# Three types of oxygen exchange: ¹⁸O₂ over V₂O₅

I want to know what the isotopic composition of the gas reveals about how many solid atoms enter a molecule in each exchange event. I first derive the rate equations for three parallel types of event, then work out the ratio of rates that dissociation imposes.

## Premises and conventions

- A closed, isothermal volume holds $N$ oxygen molecules. $N$ is constant and large, so I follow expected values. Each molecule that an event removes is replaced by one new molecule.
- The solid has $N_s$ exchangeable oxygen atoms. Gas and exchangeable solid are each well mixed.
- The isotopes are ¹⁶O and ¹⁸O, and every rate is the same for all isotopic species.
- $x_{32}, x_{34}, x_{36}$ are the mole fractions of ¹⁶O₂, ¹⁶O¹⁸O and ¹⁸O₂, with sum 1. The ¹⁸O atom fraction is $\alpha = x_{36} + x_{34}/2$ in the gas and $\alpha_s$ in the exchangeable solid.
- $K_1, K_2, K_3$ are the numbers of molecules replaced per unit time, divided by $N$, in events where the new molecule contains 0, 1 or 2 solid atoms. Their sum is $K$.
- In the first type, the two gas atoms come from different, randomly chosen molecules. A molecule that returns with its own two atoms changes nothing, and I do not count it.

## Balance for each type

A removed molecule is a random sample of the gas, so it is ¹⁸O₂ with probability $x_{36}$ and has mean ¹⁸O fraction $\alpha$. The new molecule depends on the type:

| Solid atoms | Rate | Probability of ¹⁸O₂ | Mean ¹⁸O fraction |
|---|---|---|---|
| 0 | $K_1$ | $\alpha^2$ | $\alpha$ |
| 1 | $K_2$ | $\alpha\alpha_s$ | $(\alpha+\alpha_s)/2$ |
| 2 | $K_3$ | $\alpha_s^2$ | $\alpha_s$ |

The products in the third column hold because the two atoms are independent draws. In the middle row this is also true if one atom never leaves its molecule: a random atom of a random molecule is ¹⁸O with probability $\alpha$, and its new partner comes from the solid.

Gain minus loss for the atom fraction gives

$$\frac{d\alpha}{dt} = K_2\left(\frac{\alpha+\alpha_s}{2}-\alpha\right) + K_3(\alpha_s-\alpha) = -\left(\frac{K_2}{2}+K_3\right)(\alpha-\alpha_s).$$

$K_1$ has dropped out, since shuffling gas atoms among gas molecules leaves $\alpha$ unchanged. For ¹⁸O₂ I get

$$\frac{dx_{36}}{dt} = K_1\alpha^2 + K_2\alpha\alpha_s + K_3\alpha_s^2 - Kx_{36}.$$

## The deviation from random pairing

If the gas atoms were paired at random, $x_{36}$ would equal $\alpha^2$. I therefore define $z = x_{36}-\alpha^2$. From the definition of $\alpha$ and the sum of the fractions,

$$x_{34} = 2\alpha(1-\alpha)-2z, \qquad x_{32} = (1-\alpha)^2+z.$$

Differentiating $z$ and inserting both balances,

$$\frac{dz}{dt} = \frac{dx_{36}}{dt}-2\alpha\frac{d\alpha}{dt} = K_1\alpha^2+K_2\alpha\alpha_s+K_3\alpha_s^2-K(z+\alpha^2)+(K_2+2K_3)(\alpha^2-\alpha\alpha_s).$$

I collect the terms without $z$:

- $\alpha^2$: $K_1-K+K_2+2K_3 = K_3$
- $\alpha\alpha_s$: $K_2-K_2-2K_3 = -2K_3$
- $\alpha_s^2$: $K_3$

They form a perfect square, so

$$\frac{dz}{dt} = -Kz+K_3(\alpha-\alpha_s)^2.$$

All three types destroy an existing deviation, while replacement by two solid atoms also creates one.

## Solution in a closed volume

I leave the small inventory of adsorbed atoms out of the ¹⁸O balance. What the gas loses, the solid then gains: $N_s\,d\alpha_s/dt = -2N\,d\alpha/dt$. With $\lambda = 2N/N_s$,

$$\lambda\alpha+\alpha_s = C,\qquad C=\lambda\alpha(0)+\alpha_s(0).$$

Let $\delta=\alpha-\alpha_s$. Then $d\delta/dt=(1+\lambda)\,d\alpha/dt$, and hence

$$\delta=\delta_0e^{-\kappa t},\qquad \kappa=(1+\lambda)\left(\frac{K_2}{2}+K_3\right),\qquad \alpha=\frac{C+\delta}{1+\lambda}.$$

For $z$ I multiply its equation by $e^{Kt}$:

$$\frac{d}{dt}\left(ze^{Kt}\right)=K_3\delta_0^2e^{(K-2\kappa)t}.$$

Integrating from 0 to $t$ and multiplying by $e^{-Kt}$ gives, for $K\neq2\kappa$,

$$z=z_0e^{-Kt}+K_3\delta_0^2\,\frac{e^{-2\kappa t}-e^{-Kt}}{K-2\kappa}.$$

For $K=2\kappa$ the integrand is constant, and $z=(z_0+K_3\delta_0^2t)e^{-Kt}$.

## What dissociation imposes

Now I suppose that all exchange runs through dissociation. Per unit time, $r$ molecules adsorb as atoms and $r$ molecules leave by recombination. Meanwhile $e$ adsorbed atoms, chosen at random, swap places with solid atoms. The adsorbed pool is well mixed, large enough for an atom to have no memory of its former partner, and renewed quickly compared with changes in $\alpha$ and $\alpha_s$.

Let $p$ be the share of the pool that came from the solid. A swap raises this number if it hits a gas-derived atom, which happens $e(1-p)$ times per unit time. Desorption removes $2rp$ such atoms per unit time. In the steady state of the pool,

$$e(1-p)=2rp\quad\Rightarrow\quad p=\frac{e}{2r+e}.$$

This is also the probability that a gas-derived adsorbed atom is incorporated before it desorbs, because swapping and desorption compete with rates in the ratio $e:2r$.

A leaving molecule consists of two independent draws from the pool. The number of solid atoms in it is therefore binomial:

$$K_1:K_2:K_3=(1-p)^2:2p(1-p):p^2.$$

Here $K=r/N$. Squaring the middle member and comparing it with the product of the outer ones eliminates $p$:

$$K_2^2=4K_1K_3.$$

A triple of rates that violates this relation rules out the mechanism as the sole route under these premises. A triple that satisfies it does not prove the mechanism, since independent parallel routes can have the same three rates.

For $p>0$, the ratio $K_2/K_3=2(1-p)/p$ also gives

$$p=\frac{2K_3}{K_2+2K_3}.$$

## Numerical illustration: ¹⁸O₂ over V₂O₅

I take a model sample of 50 mg V₂O₅, with formula mass 181.88 amu, and let all its oxygen be exchangeable and well mixed. The gas is ideal, at 2000 Pa and 723 K in 500 cm³. This gives $N$ = 1.00 × 10²⁰, $N_s$ = 8.28 × 10²⁰ and $\lambda$ = 0.242.

The gas starts as pure ¹⁸O₂ and the solid as pure ¹⁶O, so $\alpha(0)=1$, $\alpha_s(0)=0$, $\delta_0=1$ and $z_0=0$. Inserting these values into the balances gives the initial slopes

$$\left.\frac{dx_{34}}{dt}\right|_0=K_2,\qquad \left.\frac{dx_{32}}{dt}\right|_0=K_3.$$

$K_1$ is invisible at the start, because shuffling pure ¹⁸O₂ changes nothing. I assume slopes of $K_2$ = 6 × 10⁻⁴ s⁻¹ and $K_3$ = 10⁻⁴ s⁻¹ for the model.

If dissociation is the sole route, then $p$ = 0.250, and the missing rate follows as $K_1=K_2^2/(4K_3)$ = 9.00 × 10⁻⁴ s⁻¹. The sum is $K$ = 0.00160 s⁻¹, and $\kappa$ = 4.97 × 10⁻⁴ s⁻¹.

I compare this at $t$ = 1200 s with a second model that has the same $K_2$ and $K_3$ but $K_1=0$. Both have $\alpha$ = 0.638, since $K_1$ does not enter $\kappa$. The pairing differs:

| Quantity | Dissociation | $K_1=0$ |
|---|---|---|
| $z$ | 0.0259 | 0.0437 |
| $x_{36}$ | 0.433 | 0.451 |
| $x_{34}$ | 0.410 | 0.374 |
| $x_{32}$ | 0.157 | 0.174 |

The atom fraction cannot separate the two models, but the molecular fractions can: dissociation predicts $x_{34}$ = 0.410, against 0.374 without the first type of exchange.

The two curves for $x_{34}$ start with the same slope, then separate, and draw together again at long times. They are plotted against time with the single curve of $\alpha$ that both models share, for the model sample with $K_2$ = 6 × 10⁻⁴ s⁻¹ and $K_3$ = 10⁻⁴ s⁻¹ held fixed. Dissociation, with $K_1$ = 9.00 × 10⁻⁴ s⁻¹, gives the higher $x_{34}$ in between.

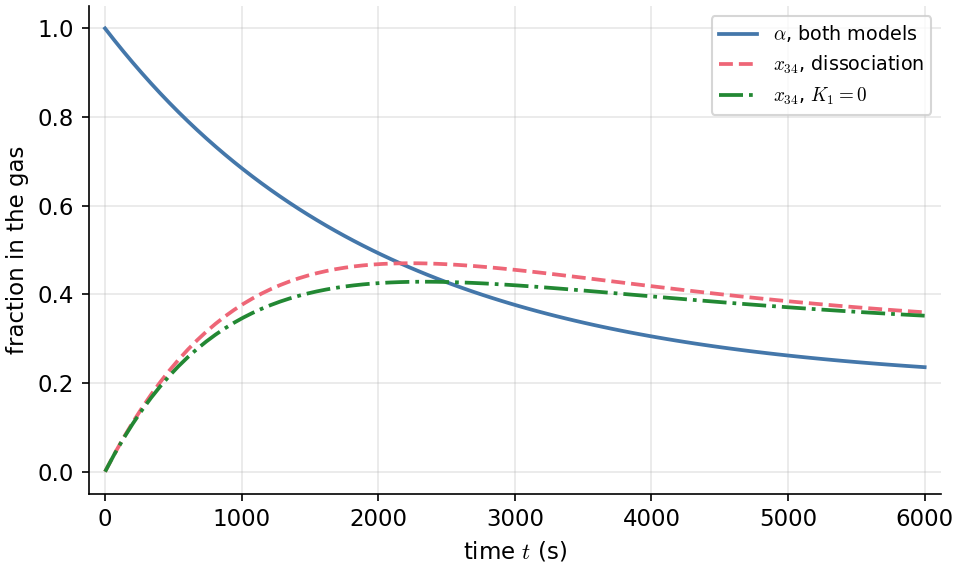

